Box's two-moment limit for the PCA residual: nine thermocouples, two residual levels

Setup and conventions

I take nine thermocouples, j = 0 to 8, equally spaced around the tube of a batch furnace. The reading y_j is the temperature deviation from a known mean at a fixed time in the recipe, one vector y per batch. I assume that y is Gaussian with mean zero and known covariance C, so no estimation error enters. The PCA model works on this covariance, without rescaling the channels, and keeps 2 components.

Q, also called SPE, is the squared length of the part of y outside the two retained directions. The index i runs over the 7 discarded eigenvalues l_i of C. For a tail probability α, a control limit is the value that Q should exceed with probability α in a healthy furnace. I write χ²(h) for a chi-square variable with h degrees of freedom, where h need not be an integer, and χ²(h; α) for its upper α point.

The general statement

In the eigenvector basis the discarded scores are independent Gaussians with variances l_i. With independent standard normal z_i,

Q = Σ l_i z_i².

Each z_i² has mean 1 and variance 2. Let θ1 = Σ l_i, θ2 = Σ l_i² and θ3 = Σ l_i³. Then

mean of Q = θ1, variance of Q = 2 θ2.

The trial variable g χ²(h) has mean g h and variance 2 g² h. Equating both moments gives g h = θ1 and g² h = θ2. I divide the second equation by the first, then insert g into the first:

g = θ2/θ1, h = θ1²/θ2.

Box's limit is therefore q_B = g χ²(h; α). The match of mean and variance is an identity. The tail probability at q_B is a separate question, and for that I want a model whose tail I can write down.

The model

I let the temperature around the tube contain three angular harmonics:

y_j = Σ_k [c_k cos(2πkj/9) + d_k sin(2πkj/9)], k = 1, 2, 3.

All six amplitudes are independent Gaussians with mean zero. The two amplitudes of harmonic k share the standard deviation s_k. I use the assumed values s_1 = 1.0 K, s_2 = 0.4 K and s_3 = 0.2 K, so all numbers below belong to this model furnace.

On nine equally spaced points the six cosine and sine vectors are mutually orthogonal, and each has squared length 9/2. They are therefore eigenvectors of C, with eigenvalue (9/2) s_k² twice for each k. The other three eigenvalues are zero.

The retained pair is harmonic 1, with eigenvalue 4.50 K². The discarded pairs are

a = (9/2) s_2² = 0.720 K²,
b = (9/2) s_3² = 0.180 K².

The seven discarded eigenvalues are thus a, a, b, b, 0, 0, 0. In terms of the amplitudes,

Q = (9/2)(c_2² + d_2² + c_3² + d_3²).

One discarded level alone would make Q a scaled chi-square variable. Two different levels are the fewest for which the approximation has something to approximate, and their double degeneracy makes the tail elementary.

The exact tail

For two independent standard normals, polar coordinates give P(z_1² + z_2² > x) = exp(−x/2). Hence Q = U + V, where U and V are independent exponential variables with means 2a and 2b. Either U alone exceeds q, or V must supply the rest:

P(Q > q) = exp(−q/2a) + ∫ from 0 to q of (1/2a) exp(−u/2a) exp(−(q−u)/2b) du.

The integral equals b [exp(−q/2a) − exp(−q/2b)]/(a − b). Adding the first term, for a ≠ b,

P(Q > q) = [a exp(−q/2a) − b exp(−q/2b)]/(a − b).

As a check I recover the moments from this tail. The mean is the integral of P(Q > q) over q from 0 to ∞, which is 2(a + b). The second moment is the integral of 2q P(Q > q), which is 8(a² + ab + b²). Subtracting the squared mean leaves the variance 4(a² + b²). Both agree with θ1 = 2(a + b) and θ2 = 2(a² + b²).

Box's parameters in the model

Inserting the two sums gives

g = (a² + b²)/(a + b) = 0.612 K²,
h = 2(a + b)²/(a² + b²) = 2.94.

The mean of Q is 1.80 K² and its standard deviation is 1.48 K², for the exact variable and for g χ²(h) alike.

Two ends of the model test the formula:

1. For b → a, g = a and h = 4. The exact tail tends to (1 + q/2a) exp(−q/2a), which is the tail of a χ²(4).

2. For b → 0, g = a and h = 2. The exact tail tends to exp(−q/2a), which is the tail of a χ²(2).

At both ends the two-moment form is the exact distribution. Between them h lies between 2 and 4, because h = 2 + 4ab/(a² + b²).

Where the distributions part

The first moment left unmatched is the third. The third cumulant (the third central moment) of l z² is 8 l³, so Q has 8 θ3. The trial variable has 8 g³ h = 8 θ2²/θ1. The difference is

8(θ1 θ3 − θ2²)/θ1 = (4/θ1) Σ_i Σ_m l_i l_m (l_i − l_m)².

No term of the double sum is negative. The exact third cumulant is therefore at least as large as Box's, with equality when all nonzero discarded eigenvalues are equal. If two nonzero eigenvalues differ, the difference is positive and the two distributions cannot coincide. In my model it becomes

16ab(a − b)²/(a + b),

which vanishes at both ends found above. Dividing the third cumulant by the cube of the standard deviation gives the skewness: 1.85 for the exact Q and 1.65 for g χ²(h).

Limits and alarm rates

For each α I solve P(g χ²(h) > q_B) = α for Box's limit and P(Q > q_E) = α for the exact limit. Then I put q_B into the exact tail to get the alarm rate that Box's limit delivers.

α = 0.05: q_B = 4.72 K², q_E = 4.73 K², delivered rate 0.0503
α = 0.01: q_B = 6.87 K², q_E = 7.05 K², delivered rate 0.0113
α = 0.001: q_B = 9.87 K², q_E = 10.4 K², delivered rate 0.00140

At α = 0.01 Box's limit lies 2.5 % below the exact one, and the delivered rate is 1.13 times the nominal rate. At α = 0.001 that factor is 1.40. In this model the relative excess of false alarms is larger at the smaller of these two α.

Putting q_B into the exact tail gives the delivered alarm rate, plotted here as a multiple of α against α, with s_2 = 0.4 K and s_3 = 0.2 K held fixed. At the right edge Box's limit gives slightly fewer alarms than α. Towards smaller α the curve crosses the line of the exact limit and keeps rising.

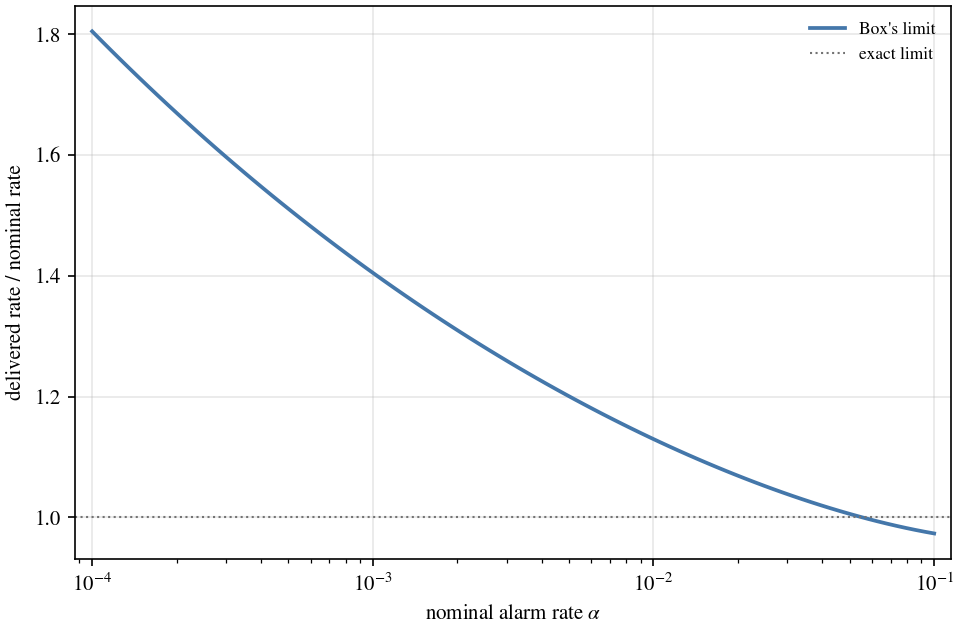

The sign of the far-tail error follows from the formulas. Take a > b > 0. First,

a − g = b(a − b)/(a + b) > 0,

so exp(−q/2g) falls faster than exp(−q/2a). Now set s = h/2 and y = q/2g. Box's tail is the integral of t^(s−1) exp(−t) from y to ∞, divided by Γ(s). Since 1 < s < 2, the factor t^(s−1) is at most t for t ≥ 1. Hence for y ≥ 1

P(g χ²(h) > q) ≤ (1 + y) exp(−y)/Γ(s).

On the exact side Q ≥ U, so P(Q > q) ≥ exp(−q/2a). The ratio of exact to Box tail is then at least

Γ(s) exp[q(1/2g − 1/2a)]/(1 + q/2g),

which grows without bound. For every sufficiently small α, Box's limit in this model is therefore too low and gives more false alarms than α.

One batch near the limit

I take a made-up batch with c_2 = 1.2 K, d_2 = 0.2 K, c_3 = 0.2 K and d_3 = 0.16 K. The amplitudes of harmonic 1 do not matter, since the retained components absorb them. The residual statistic is

Q = (9/2)(c_2² + d_2² + c_3² + d_3²) = 6.96 K².

At α = 0.01 this lies above Box's limit and below the exact limit. The tail probability of the batch is 0.00938 by Box's form and 0.0106 by the exact formula. The same batch raises an alarm under one limit and passes under the other, although both reference distributions have the same mean and variance.

All seven eigenvalues nonzero

To return to the general sums, I add independent Gaussian readout noise to each channel, with an assumed standard deviation s_n = 0.1 K. Its variance w = s_n² adds w times the identity matrix to C. The eigenvectors stay, every eigenvalue rises by w, and harmonic 1 remains the retained pair. The discarded eigenvalues are now a + w twice, b + w twice and w three times:

θ1 = 2a + 2b + 7w,
θ2 = 2(a + w)² + 2(b + w)² + 3w².

The same two formulas give g = 0.609 K² and h = 3.07. At α = 0.01 Box's limit becomes 6.99 K². The three directions that carried nothing before now enter both sums, and the mean and variance of Q are again matched identically.

What the model establishes

For Gaussian readings with known mean and covariance, g = θ2/θ1 and h = θ1²/θ2 reproduce the mean and variance of Q for any discarded spectrum with θ1 > 0. They reproduce the whole distribution when the nonzero discarded eigenvalues are equal, and in no other case. With two unequal double levels, the exact tail [a exp(−q/2a) − b exp(−q/2b)]/(a − b) gives the alarm rate that Box's limit delivers.